UPSET RATE OF A THIN SLAB AND THE FIGURE OF MERIT a/Lc²

1. Result

A register cell has a thin sensitive slab of face area a. A particle that crosses the slab at normal incidence upsets the cell if its linear energy transfer L, the energy deposited per unit path length, exceeds the threshold Lc. The cell stands in an isotropic flux with the integral spectrum F(>L) = A/L² for L ≥ Lmin and with no particles below Lmin. For Lmin ≤ Lc the upset rate per cell is

R = (aA/(2Lc²)) [1 + 2 ln(Lc/Lmin)].   (1)

For Lmin ≥ Lc it is

R = aA/(2Lmin²).   (2)

At fixed A and Lmin < Lc the rate therefore follows the figure of merit G = a/Lc², multiplied by a factor that depends on Lc through a logarithm.

The same logarithm makes a and Lc separately measurable. The expected counts at several cutoffs Lmin ≤ Lc, with A and the exposure unchanged, lie on a straight line in ln Lmin. The slope of the line gives G, its height then gives Lc, and the two together give a.

2. Premises and conventions

F is the omnidirectional flux: the number of particles per unit time that enter a small sphere, divided by the cross-sectional area of the sphere. The intensity per unit solid angle is then F/(4π). Directions from both sides of the slab count.

The slab has thickness t, and edges are neglected: a particle that crosses the face at angle θ to the normal has the path t/|cos θ| in the slab. L stays constant along this path. The cell is upset when the deposited energy exceeds Ec = Lc t, and energy deposited outside the slab has no effect. Particles act one at a time.

3. Problem

A model register has 100000 equal cells, each with a thin GaAs active layer of assumed thickness 100 nm. The following counts are made for this exercise. They have the form that a particle-transport calculation under the premises of section 2 would yield, and they are rounded to the nearest 10.

The spectrum is normalised by A = F₀L₀², where F₀ = 5 cm⁻² s⁻¹ is the flux above L₀ = 400 eV/nm. Each run simulates T = 125000 s. Three runs with independent particles differ in the cutoff Lmin:

Run 1: L₁ = 50 eV/nm, N₁ = 20570 upsets
Run 2: L₂ = 130 eV/nm, N₂ = 14410 upsets
Run 3: L₃ = 350 eV/nm, N₃ = 8320 upsets

All three cutoffs lie below L₀, so F₀ is the same flux in every run. Each cell is sampled with its own particles and is rewritten at once after an upset, so the summed counts are Poisson distributed. The normalisation F₀ has a relative standard uncertainty of 3 %, common to the three runs and independent of the counting errors.

Find Lc, a and G with their standard errors. Predict the upset rate per cell for a cutoff of 200 eV/nm.

4. Formulas of the solution

Let n be the number of cells, xᵢ = ln(Lᵢ/L₀) and wᵢ = 1/Nᵢ. Sums run over the three runs. Form

S = Σwᵢ,   x̄ = Σwᵢxᵢ/S,   N̄ = ΣwᵢNᵢ/S,
Q = Σwᵢ(xᵢ − x̄)²,   K = −Σwᵢ(xᵢ − x̄)Nᵢ/Q,   r = N̄/K.

The inferred parameters are

Lc = L₀ exp(x̄ + r − 1/2),   (3)
a = K(Lc/L₀)²/(nF₀T),   (4)
G = a/Lc² = K/(nF₀T L₀²).   (5)

The relative standard errors due to counting are

σ(G)/G = 1/(K√Q),   (6)
σ(Lc)/Lc = (1/K) √(1/S + r²/Q),   (7)
σ(a)/a = (1/K) √(4/S + (2r − 1)²/Q).   (8)

5. Proof of the rate

Write μ = |cos θ|. For an isotropic flux, μ is uniformly distributed between 0 and 1 when both sides of the slab are counted together. The face presents the projected area aμ to particles of direction μ. Such a particle deposits Lt/μ, which exceeds Lc t when L > Lcμ. Hence

R = a ∫₀¹ μ F(>Lcμ) dμ,

where F(>L) keeps the value A/Lmin² for every L below Lmin.

Take Lmin ≤ Lc and set μ₀ = Lmin/Lc. For μ < μ₀ every particle that crosses the slab causes an upset. These directions contribute

a(A/Lmin²)(μ₀²/2) = aA/(2Lc²).

For μ > μ₀ the threshold Lcμ lies inside the spectrum, and the contribution is

a ∫ μ A/(Lc²μ²) dμ from μ₀ to 1 = (aA/Lc²) ln(Lc/Lmin).

The sum is equation (1). The 1 in its bracket thus belongs to the oblique directions in which every particle counts, and the logarithm belongs to the steeper ones.

If Lmin ≥ Lc, every crossing particle causes an upset in every direction. The integral is then a(A/Lmin²)/2, which is equation (2). Both formulas give aA/(2Lc²) at Lmin = Lc, so the rate is continuous there.

Integration in the other order confirms the result. The differential spectrum is 2A/L³. A particle of given L < Lc causes an upset for μ < L/Lc, which gives the effective area a(L/Lc)²/2. For L > Lc the effective area is a/2. Therefore

R = ∫ (2A/L³) a(L/Lc)²/2 dL from Lmin to Lc + ∫ (2A/L³)(a/2) dL from Lc to ∞.

The first integral is (aA/Lc²) ln(Lc/Lmin) and the second is aA/(2Lc²), in agreement with equation (1).

6. What the logarithm does to the scaling

Differentiating equation (1) at fixed a, A and Lmin gives the local exponent

d ln R/d ln Lc = −2 + 2/[1 + 2 ln(Lc/Lmin)].   (9)

The exponent is 0 at Lc = Lmin and tends to −2 as Lc/Lmin grows without bound. In between, the rate falls more slowly with Lc than G does at fixed a. The dependence on a is strictly proportional.

If a design change doubles Lc and leaves a unchanged, equation (1) gives the ratio of new to old rate as

R′/R = (1/4) [1 + ln 2/(1/2 + ln(Lc/Lmin))].   (10)

The factor 1/4 is the change of G, and the bracket is the correction from the logarithm.

7. Proof of the inference

The expected count in run i is nTR. With A = F₀L₀² and Lᵢ ≤ Lc, equation (1) becomes

⟨Nᵢ⟩ = K[1/2 + ln(Lc/Lᵢ)],   K = nF₀T a(L₀/Lc)².   (11)

One run gives one equation for two unknowns: for each choice of Lc above the cutoff, some a reproduces the count. Two runs with different cutoffs suffice, because the difference of their counts eliminates Lc from the bracket. For runs 1 and 3,

K = (N₁ − N₃)/ln(L₃/L₁),   Lc = L₁ exp(N₁/K − 1/2).   (12)

With three runs, equation (11) is fitted as a straight line in x. Write it as ⟨Nᵢ⟩ = b − K(xᵢ − x̄), where b is the expected count at x̄. Minimise

χ² = Σwᵢ[Nᵢ − b + K(xᵢ − x̄)]².

Since Σwᵢ(xᵢ − x̄) = 0, the condition ∂χ²/∂b = 0 gives b = N̄. The condition ∂χ²/∂K = 0 gives the K of section 4. Equation (11) at x̄ then reads

N̄ = K[1/2 + ln(Lc/L₀) − x̄].

Solving for Lc gives equation (3). Equations (4) and (5) follow from the definition of K in equation (11).

8. Which branch the data lie on

Equation (11) requires Lc to exceed all three cutoffs. Suppose instead that Lc ≤ L₃.

If L₂ < Lc ≤ L₃, run 3 obeys equation (2) and run 2 obeys equation (1). The ratio ⟨N₂⟩/⟨N₃⟩ then falls as Lc rises, because the exponent in equation (9) is not positive. Its least value, reached at Lc = L₃, is 1 + 2 ln(L₃/L₂).

If Lc ≤ L₂, both runs obey equation (2) and the ratio is (L₃/L₂)². With z = L₃/L₂ > 1 this is larger than the previous bound: z² − 1 − 2 ln z vanishes at z = 1 and has the positive derivative 2z − 2/z for z > 1.

So Lc ≤ L₃ would demand a ratio of at least 2.98. The data give N₂/N₃ = 1.73, with a relative standard error √(1/N₂ + 1/N₃) = 1.4 %. The bound lies more than five standard errors above the measured ratio. The data therefore select Lc > L₃, and equation (11) applies to all runs.

9. Numerical solution

The weighted means are x̄ = −0.8192 and N̄ = 12594. The slope is K = 6273, and r = 2.008. Equations (3) to (5) give

Lc = 796 eV/nm,
a = 3.98 × 10⁻⁷ cm²,
G = 6.27 × 10⁻¹³ cm² nm²/eV².

The inferred threshold lies above L₃, as section 8 requires. With the assumed layer thickness, the threshold energy is Ec = Lc t = 7.96 × 10⁴ eV. These are parameters of the model cell.

The two-run formula (12), applied to runs 1 and 3, gives K = 6295 and Lc = 796 eV/nm. This estimate shares its counts with the fit, so it checks the arithmetic and is no independent measurement.

The fitted line predicts 20500, 14506 and 8293 upsets in runs 1, 2 and 3. The minimum of χ² is 0.964. Three counts and two fitted parameters leave one degree of freedom. For Gaussian errors, a χ² at least this large has the probability erfc(√(χ²/2)) = 0.33. The counts thus give no ground to reject the straight line at the 5 % level.

The expected count falls along a straight line in ln Lmin up to the inferred Lc and flattens out beyond it, where equation (2) takes over. The curve shows nTR against the cutoff for the fitted values Lc = 796 eV/nm and a = 3.98 × 10⁻⁷ cm², with A, n and T held fixed as in the runs. The points are the counts of the three runs, which all lie close to the straight part.

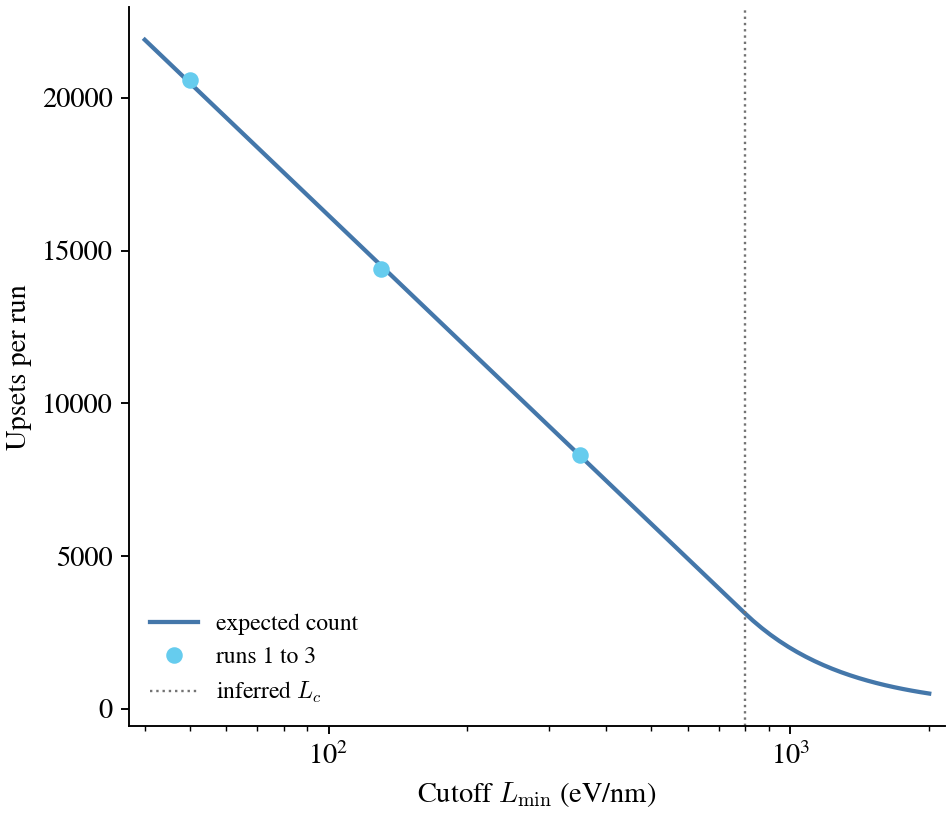

10. How counting errors carry through

The variance of a Poisson count equals its mean, which is estimated here by Nᵢ = 1/wᵢ. The weights also depend on the counts, but this dependence drops out to first order. For counts that lie on a straight line the fit returns that line whatever the weights are, so the derivative of the estimates with respect to the weights vanishes there.

With the weights held fixed, N̄ and K are linear in the counts. Their variances are

var N̄ = Σ(wᵢ/S)²Nᵢ = 1/S,
var K = Σwᵢ²(xᵢ − x̄)²Nᵢ/Q² = 1/Q.

Their covariance is −Σwᵢ(xᵢ − x̄)/(SQ) = 0. Measuring x from its weighted mean has made the height and the slope of the line uncorrelated.

Small changes of equations (3), (4) and (5) are

δ ln Lc = δN̄/K − r δK/K,
δ ln a = δK/K + 2 δ ln Lc = 2 δN̄/K − (2r − 1) δK/K,
δ ln G = δK/K.

Squaring and averaging, with zero covariance between N̄ and K, gives equations (6) to (8). The numbers are

σ(G)/G = 1.3 %,
σ(Lc)/Lc = 2.9 %,
σ(a)/a = 4.6 %.

The figure of merit has the smallest of the three counting errors and the face area has the largest. The reason lies in the sizes of the coefficients above. For G, Lc and a in turn, the coefficient of δK/K has the magnitude 1, r and 2r − 1, which increases in this order since r > 1 here, and that of δN̄/K is 0, 1 and 2. If K comes out too high at unchanged N̄, the fit returns both Lc and a too low, since r > 1/2 here. The product of the two changes has the mean

cov(ln a, ln Lc) = (1/K²)[2/S + r(2r − 1)/Q],

which is positive for r > 1/2. Divided by the two standard errors it gives the correlation coefficient 0.994. In the ratio a/Lc² the shared part of the errors cancels.

Rounding adds a further error. If it is uniformly distributed over a step of 10, it adds the variance 10²/12 to each count. For run 3, which has the smallest count, this raises the variance by the fraction 0.0010. The weights and errors above leave it out.

11. How calibration errors carry through

Let the true normalisation be F₀(1 + ε) in all runs. The counts are what they are, so N̄, K and r do not change, and neither does Lc in equation (3). The face area in equation (4) is divided by 1 + ε, and so is G. The common uncertainty of F₀ therefore adds in quadrature to the counting errors of a and G and leaves that of Lc as it was:

total relative error of a: 5.5 %,
total relative error of G: 3.3 %.

A common error in the scale of L acts the other way. If L₀ and all Lᵢ are multiplied by a factor s while F₀ remains the flux above L₀, the xᵢ are unchanged. Equation (3) then multiplies Lc by s, equation (4) leaves a unchanged, and equation (5) divides G by s².

The results, with the stated uncertainty of F₀ included, are

Lc = 796 ± 23 eV/nm,
a = (3.98 ± 0.22) × 10⁻⁷ cm².

12. Prediction for another cutoff

For the cutoff L′ = 200 eV/nm, which lies below the inferred Lc, set x′ = ln(L′/L₀). The same exposure would give the expected count

N′ = N̄ − K(x′ − x̄),   var N′ = 1/S + (x′ − x̄)²/Q.

The rate per cell is R′ = N′/(nT) = 9.44 × 10⁻⁷ s⁻¹, with a relative counting error of 0.56 %. This is smaller than the counting error of G, and hence smaller than those of Lc and a. The prediction stays near the middle of the measured cutoffs, where the slope error has a short lever arm x′ − x̄.

The uncertainty of F₀ does not enter this prediction if the new exposure uses the same source, because the counts already contain the true flux. For a different source of the same spectral form, the rate scales with its A, and the uncertainty of F₀ enters through G.

At this cutoff, equation (10) gives the effect of doubling the inferred Lc at unchanged a: the rate falls to 0.342 of its former value, while the figure of merit falls to 1/4.